Dear colleague,

For a field-driven silicon junction, the phonon-assisted tunnelling law can be derived from one Airy function, one phonon branch and five free momenta. The model can be solved in closed form, and its weak-field limit gives the power of the field, the two exponentials and their phonon weights.

\textbf{The model.} Take a filled valence band and an empty conduction band. Both are parabolic and isotropic, with masses $m_v$ and $m_c$, and their extrema lie at different wavevectors. The gap is $E_g$. The field $F>0$ is uniform, $e>0$, and the force on an electron points along $+x$. Lifting an electron across the gap leaves an electron and a hole, whose mutual Coulomb attraction I leave out. With $x=x_e-x_h$, total mass $M=m_c+m_v$ and reduced mass $m_r=m_cm_v/M$, the pair Hamiltonian is
\begin{equation}
H=E_g+\frac{\hbar^2K^2}{2M}+\frac{\hbar^2k_\perp^2}{2m_r}
-\frac{\hbar^2}{2m_r}\frac{d^2}{dx^2}-eFx .
\label{eq:H}
\end{equation}
The field acts on the relative coordinate $x$ alone, because the forces on the electron and the hole are opposite. The three components of $\mathbf K$ and the two of $\mathbf k_\perp$ are free.

A dispersionless phonon branch of energy $\hbar\omega$ supplies the missing wavevector $\mathbf k_0$. The second-order path through remote intermediate states is condensed into a constant $g$, on the premise that its energy denominators do not vary:
\begin{equation}
H'=\frac{g}{\sqrt V}\sum_{\mathbf Q}
\left(b_{\mathbf k_0+\mathbf Q}+b^\dagger_{-\mathbf k_0-\mathbf Q}\right)
\int d^3r\,e^{i\mathbf Q\cdot\mathbf r}\,
c^\dagger(\mathbf r)d^\dagger(\mathbf r)+\mathrm{h.c.}
\end{equation}
Here $c^\dagger$ creates an electron and $d^\dagger$ a hole, both at the same point. A pair state with centre-of-mass wavevector $\mathbf K$ and relative wavefunction $\phi$ is therefore reached with $\mathbf Q=\mathbf K$ and squared matrix element $g^2n_\pm|\phi(0)|^2$. The weights are $n_+=N_{ph}+1$ for emission and $n_-=N_{ph}$ for absorption. Energy conservation sets the pair energy to $\mp\hbar\omega$, so the barrier is
\begin{equation}
\Delta_\pm=E_g\pm\hbar\omega .
\end{equation}

\textbf{One Airy function.} Define
\begin{equation}
\theta=\left(\frac{\hbar^2e^2F^2}{2m_r}\right)^{1/3},\qquad
\ell=\frac{\theta}{eF}=\frac{\hbar}{\sqrt{2m_r\theta}} .
\end{equation}
At energy $\varepsilon$ the relative motion along the field is $\mathrm{Ai}[-(x+\varepsilon/eF)/\ell]$. Normalised to a delta function in energy, it has the density
\begin{equation}
\rho(\varepsilon)=\frac{1}{\ell\theta}\,
\mathrm{Ai}^2\!\left(-\frac{\varepsilon}{\theta}\right)
\label{eq:rho}
\end{equation}
at $x=0$. The five free directions together hold a kinetic energy $W$ with density of states per volume
\begin{equation}
D(W)=\frac{m_r(2M)^{3/2}}{12\pi^3\hbar^5}\,W^{3/2}.
\label{eq:D}
\end{equation}
Let $G_\pm$ be the number of pairs per volume and time, for one spin and one conduction valley. The golden rule gives
\begin{equation}
G_\pm=\frac{2\pi}{\hbar}g^2n_\pm\int_0^\infty dW\,D(W)\,\rho(-\Delta_\pm-W).
\label{eq:golden}
\end{equation}

\textbf{Closed form.} The integral to be done is $J(z)=\int_0^\infty w^{3/2}\mathrm{Ai}^2(z+w)\,dw$. Use the two transforms, valid for $s>0$,
\begin{equation}
\int_{-\infty}^{\infty}e^{sz}\mathrm{Ai}^2(z)\,dz=\frac{e^{s^3/12}}{2\sqrt{\pi s}},\qquad
\int_{-\infty}^{\infty}e^{sx}\mathrm{Ai}(x)\,dx=e^{s^3/3}.
\end{equation}
The first turns $J$ into $\frac38 s^{-3}e^{s^3/12}$. By the second, the same transform belongs to a threefold integral of one Airy function, so that
\begin{equation}
J(z)=\frac{3}{8}\,2^{-4/3}\,\mathcal T\!\left(2^{2/3}z\right),\qquad
\mathcal T(x)=\int_x^\infty\frac{(t-x)^2}{2}\,\mathrm{Ai}(t)\,dt .
\end{equation}
Integration by parts with $\mathrm{Ai}''(t)=t\,\mathrm{Ai}(t)$ reduces this to
\begin{equation}
\mathcal T(x)=\frac12\left[x^2\int_x^\infty\mathrm{Ai}(t)\,dt
+x\,\mathrm{Ai}'(x)+\mathrm{Ai}(x)\right].
\end{equation}
Since $m_rM=m_cm_v$, the rate of the model is
\begin{equation}
G_\pm=\frac{g^2(m_cm_v)^{3/2}\theta^2}{2^{10/3}\pi^2\hbar^7}\,
n_\pm\,\mathcal T\!\left(\frac{2^{2/3}\Delta_\pm}{\theta}\right).
\label{eq:closed}
\end{equation}

\textbf{The general law.} Write the exponent as
\begin{equation}
S_\pm=\frac{B_\pm}{F},\qquad
B_\pm=\frac{4\sqrt{2m_r}\,\Delta_\pm^{3/2}}{3\hbar e}.
\end{equation}
For $S_\pm\gg1$ the tail of \eqref{eq:rho} becomes
\begin{equation}
\rho(-\Delta_\pm)\simeq\frac{\sqrt{2m_r}}{4\pi\hbar\sqrt{\Delta_\pm}}\,e^{-S_\pm}.
\end{equation}
Its prefactor does not depend on the field. Adding kinetic energy $W$ raises the barrier and multiplies the tail by $e^{-W/E_t}$, where
\begin{equation}
E_t=\left(\frac{\partial S_\pm}{\partial\Delta_\pm}\right)^{-1}
=\frac{\hbar eF}{2\sqrt{2m_r\Delta_\pm}} .
\end{equation}
The remaining integral is $\int_0^\infty W^{3/2}e^{-W/E_t}dW=\frac34\sqrt\pi\,E_t^{5/2}$. Each free direction thus contributes a factor $F^{1/2}$, and five of them give $F^{5/2}$. Collecting the factors,
\begin{equation}
G\simeq\frac{g^2(m_cm_v)^{3/2}(eF)^{5/2}}
{32\pi^2\sqrt{2\pi}\,\hbar^{9/2}(2m_r)^{5/4}}
\sum_\pm\frac{N_{ph}+\frac12\pm\frac12}{\Delta_\pm^{7/4}}\,
\exp\!\left[-\frac{4\sqrt{2m_r}\,(E_g\pm\hbar\omega)^{3/2}}{3\hbar eF}\right].
\label{eq:kane}
\end{equation}
This is the Keldysh--Kane form. The factor $\Delta_\pm^{-7/4}$ stays inside the sum because the two barriers differ.

The transfer-Hamiltonian picture of two overlapping band tails leads to the same exponent. Let $\theta_c$ and $\theta_v$ be $\theta$ with $m_r$ replaced by $m_c$ and $m_v$. Then $\theta^3=\theta_c^3+\theta_v^3$, and for a phonon with $\mathbf K=0$ and no transverse motion the overlap is
\begin{equation}
\int_{-\infty}^{\infty}dy\,
\mathrm{Ai}\!\left(\frac{\Delta_\pm-y}{\theta_c}\right)
\mathrm{Ai}\!\left(\frac{y}{\theta_v}\right)
=\frac{\theta_c\theta_v}{\theta}\,\mathrm{Ai}\!\left(\frac{\Delta_\pm}{\theta}\right).
\end{equation}
Its square carries $e^{-S_\pm}$. The reduced mass enters because the cubes of the two tail energies add.

\textbf{Numbers.} I take the silicon gap as 1.12 eV at 300 K (compiled value, Wing 2021) . The phonon energy $\hbar\omega$ = 58 meV is an assumed parameter of the model. The masses are assumed parameters of the isotropic model, $m_c$ = 0.3 and $m_v$ = 0.5 free-electron masses. The coupling $g^2$ = 0.001 eV$^2$\,nm$^3$ is assumed too. The rates below therefore belong to the model. With thermal phonons, $N_{ph}$ = 0.119. The two exponential fields are $B_+$ = 37.8 MV/cm and $B_-$ = 32.4 MV/cm.

The table gives the closed form \eqref{eq:closed} for each process, in cm$^{-3}$\,s$^{-1}$. Its last column is the sum of the two rates divided by the leading law \eqref{eq:kane}.

\begin{center}
\begin{tabular}{ccccc}
$F$ (MV/cm) & $\theta$ (meV) & $G_+$ (emission) & $G_-$ (absorption) & closed/leading\\
\hline
1 & 127 & 3.22 × 10¹² & 9.41 × 10¹³ & 0.929\\
2 & 201 & 2.80 × 10²¹ & 5.33 × 10²¹ & 0.874\\
3 & 263 & 4.00 × 10²⁴ & 3.05 × 10²⁴ & 0.829\\
\end{tabular}
\end{center}

The leading law lies above the closed form at all three fields, and the ratio moves away from one as the field rises. At 2 MV/cm the kinetic scale for emission is $E_t$ = 41.5 meV.

\textbf{Which phonon process wins.} Absorption has the smaller weight and the lower barrier. In the leading law the ratio of the two processes is
\begin{equation}
\frac{G_-}{G_+}=e^{-\hbar\omega/k_BT}
\left(\frac{\Delta_+}{\Delta_-}\right)^{7/4}
e^{(B_+-B_-)/F},
\end{equation}
which equals one at
\begin{equation}
F_\times=\frac{B_+-B_-}
{\hbar\omega/k_BT-\frac74\ln(\Delta_+/\Delta_-)}
\end{equation}
when the denominator is positive. Here $F_\times$ = 2.64 MV/cm. The closed form shows the same change of order: absorption is larger at 1 and 2 MV/cm, emission at 3 MV/cm.

The field $F$ is varied in the plot of the closed-form ratio $G_-/G_+$, with $T$ = 300 K, $E_g$ = 1.12 eV, $\hbar\omega$ = 58 meV and the masses $m_c$ = 0.3 and $m_v$ = 0.5 free-electron masses held fixed. The ratio falls steadily as the field rises and passes through one close to the leading-law value $F_\times$, so absorption dominates on the low-field side and emission on the high-field side.

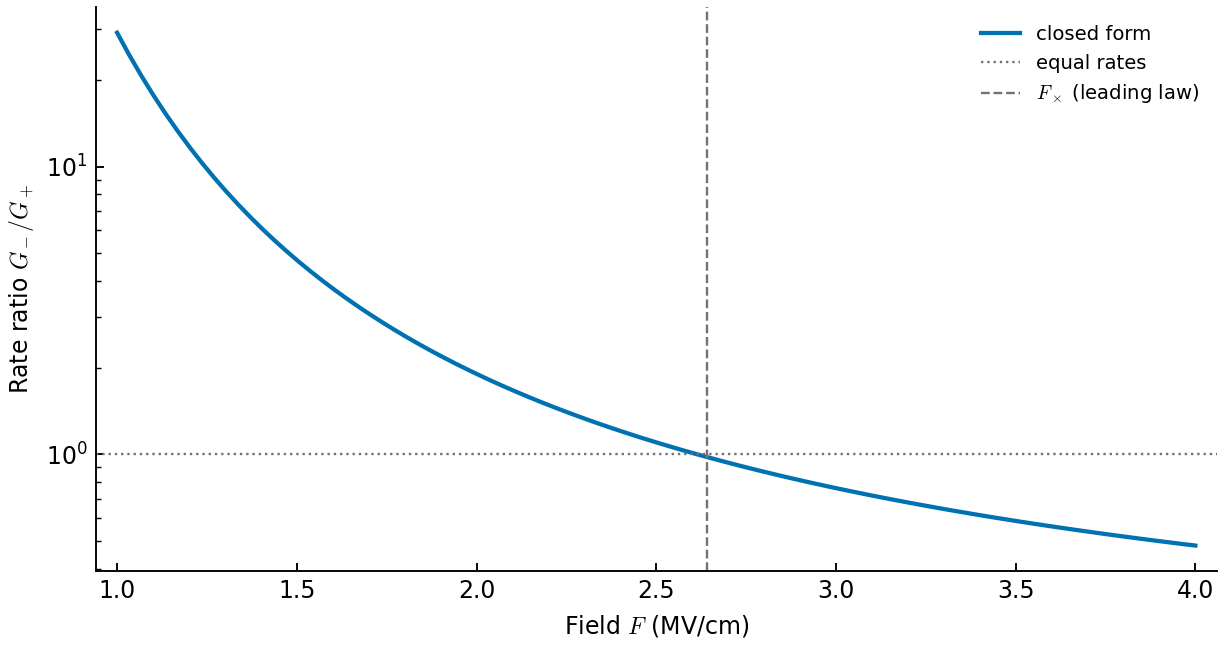

This matters when you extract a barrier from data. If $\ln(G/F^{5/2})$ is plotted against $1/F$, the leading law has the local slope
\begin{equation}
-\bar B=-\frac{B_+G_++B_-G_-}{G_++G_-}.
\end{equation}
At 2 MV/cm, $\bar B$ = 34.2 MV/cm, which lies between $B_-$ and $B_+$. A fit with one barrier therefore returns neither $\Delta_+$ nor $\Delta_-$. The field calibration matters as well: for emission, $d\ln G_+/d\ln F=\frac52+B_+/F$, which is 21.4 at the same field.

\textbf{Forward bias at zero temperature.} Now let both sides of a diode be degenerate, with the electron Fermi level $\mu_n$ above the conduction edge on the $n$ side and $\mu_p$ below the valence edge on the $p$ side. Forward bias $V$ sets $\mu_n-\mu_p=eV$. At $T=0$ there are no phonons to absorb. An electron leaves a filled conduction state at $E\le\mu_n$, emits a phonon, and needs an empty valence state at $E-\hbar\omega\ge\mu_p$. If each Fermi level lies at least $eV-\hbar\omega$ inside its band, the band edges do not cut the available energy window, which is
\begin{equation}
\int dE\,\Theta(\mu_n-E)\,\Theta(E-\hbar\omega-\mu_p)=\max(0,\,eV-\hbar\omega).
\end{equation}
The opposite transition would have to start at or below $\mu_p$ and end at or above $\mu_n$ while giving energy to a phonon, which is impossible for $V>0$. In this model the current therefore sets in at
\begin{equation}
eV=\hbar\omega ,
\end{equation}
that is, at 58.0 mV. At a bias of 80 mV the window is 22.0 meV wide, provided each Fermi level lies at least that far inside its band. If the tunnelling factor is continuous and nonzero at the onset, the current starts linearly in $eV-\hbar\omega$.

The barrier label changes with the direction of transfer. In forward bias the pair disappears and its energy $+\hbar\omega$ goes into the emitted phonon, so emission now has the barrier $E_g-\hbar\omega$. In the generation rate \eqref{eq:kane}, emission has $E_g+\hbar\omega$. When you compare forward and reverse data, exchange the two barriers and keep the weights $N_{ph}+1$ for emission and $N_{ph}$ for absorption.

With best regards,

a theorist down the corridor